# Metal debiasing in a two-site diode finger

An ESD diode finger extends from $x=0$ to $x=W$. Current enters the anode metal and leaves the cathode metal at $x=0$. At every $x$ the two metals therefore carry equal and opposite currents, and their resistances per length add to $r=r_a+r_c$.

**Premises.** The conducting diode is linear: its voltage is $V_\text{on}+\rho j$, with $j$ the current per length and $\rho$ in Ω·µm. All voltages $v$ below are counted from $V_\text{on}$, and $R=v_\text{in}/I$ with $v_\text{in}>0$. Ideal, dense vias hold the strapped levels of each electrode at one potential at each $x$, so their conductances add. For levels of sheet resistance $R_{s,k}$ and common line width $w$, identical on both electrodes,

$$r=\frac{2}{w\sum_k 1/R_{s,k}} .$$

## Two sites

Cut the finger into two equal sections and place the diode of each section at its centre. Each diode has resistance $b=2\rho/W$. The metal between the diodes has $a=rW/2$, and the metal before the first has $a/2$. Metal beyond the second diode carries no current. Series and parallel combination gives

$$R_2=\frac a2+\frac{b(a+b)}{a+2b},\qquad \frac{i_2}{i_1}=\frac{b}{a+b}.$$

The far diode carries less current than the near one: this is debiasing. One site cannot show it, so two is the smallest number.

## The coth law

For $N$ sections, $a=rW/N$ and $b=\rho N/W$. Kirchhoff's current law at diode $k$ reads

$$v_{k-1}-2v_k+v_{k+1}=\frac ab\,v_k .$$

Here $v_0=v_1+aI$ defines an auxiliary voltage, and $v_{N+1}=v_N$ expresses zero current beyond the last diode. The solution is

$$v_k\propto\cosh\left[(N+\tfrac12-k)\gamma\right],\qquad \sinh\frac\gamma2=\frac12\sqrt{\frac ab}=\frac{W}{2N\lambda},\qquad \lambda=\sqrt{\frac{\rho}{r}} .$$

With $v_\text{in}=(v_0+v_1)/2$ and $I=(v_0-v_1)/a$,

$$R_N=\frac a2\coth\frac\gamma2\,\coth N\gamma=\sqrt{r\rho}\,\cosh\frac\gamma2\,\coth N\gamma .$$

At $N=2$ this equals the $R_2$ found above. As $N\to\infty$, $\gamma\to0$ and $N\gamma\to W/\lambda$, which gives the continuous finger:

$$\boxed{R=\sqrt{r\rho}\,\coth\left(W\sqrt{r/\rho}\right)}$$

## Numbers

The model finger has assumed values $W=$ 50 µm, $w=$ 1 µm and $\rho=$ 100 Ω·µm. The assumed sheet resistances of levels M1, M2 and M3 are 0.1, 0.1 and 0.05 Ω per square.

| Metal on each electrode | $r$ (Ω/µm) | $W/\lambda$ | $i_2/i_1$ | $R_2$ (Ω) | $R$ (Ω) | $R_2$ above $R$ (%) |
|---|---|---|---|---|---|---|
| M1 | 0.200 | 2.24 | 0.444 | 5.27 | 4.58 | 15.2 |
| M1 + M2 + M3 | 0.0500 | 1.12 | 0.762 | 2.90 | 2.77 | 4.48 |

Strapping brings the two diode currents closer together and the two-site resistance closer to the continuous one. With eight sites, the strapped finger has $R_8=$ 2.779 Ω, against $R=$ 2.771 Ω.

Strapping divides $r$ by 4, but $R$ by 1.65. The reason follows from writing $u=W/\lambda$:

$$R=\frac{\rho}{W}\,u\coth u .$$

Since $\tanh u<u$ for $u>0$, $R$ stays above the diode term $\rho/W=$ 2 Ω and approaches it as $r\to0$.

How does the finger resistance depend on the metal, and how closely do two sites follow it? The plot shows $R_2$ and $R$ against $r$ at fixed $W=$ 50 µm and $\rho=$ 100 Ω·µm, with the two metal choices of the table marked. Both curves start from the diode term at small $r$, and as $r$ grows $R_2$ rises further and further above $R$.

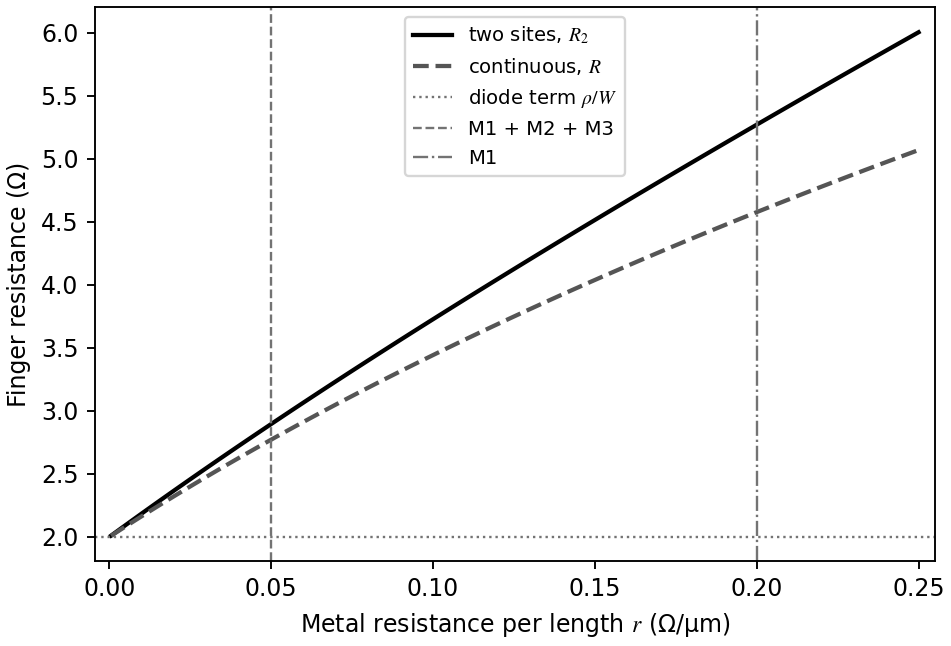

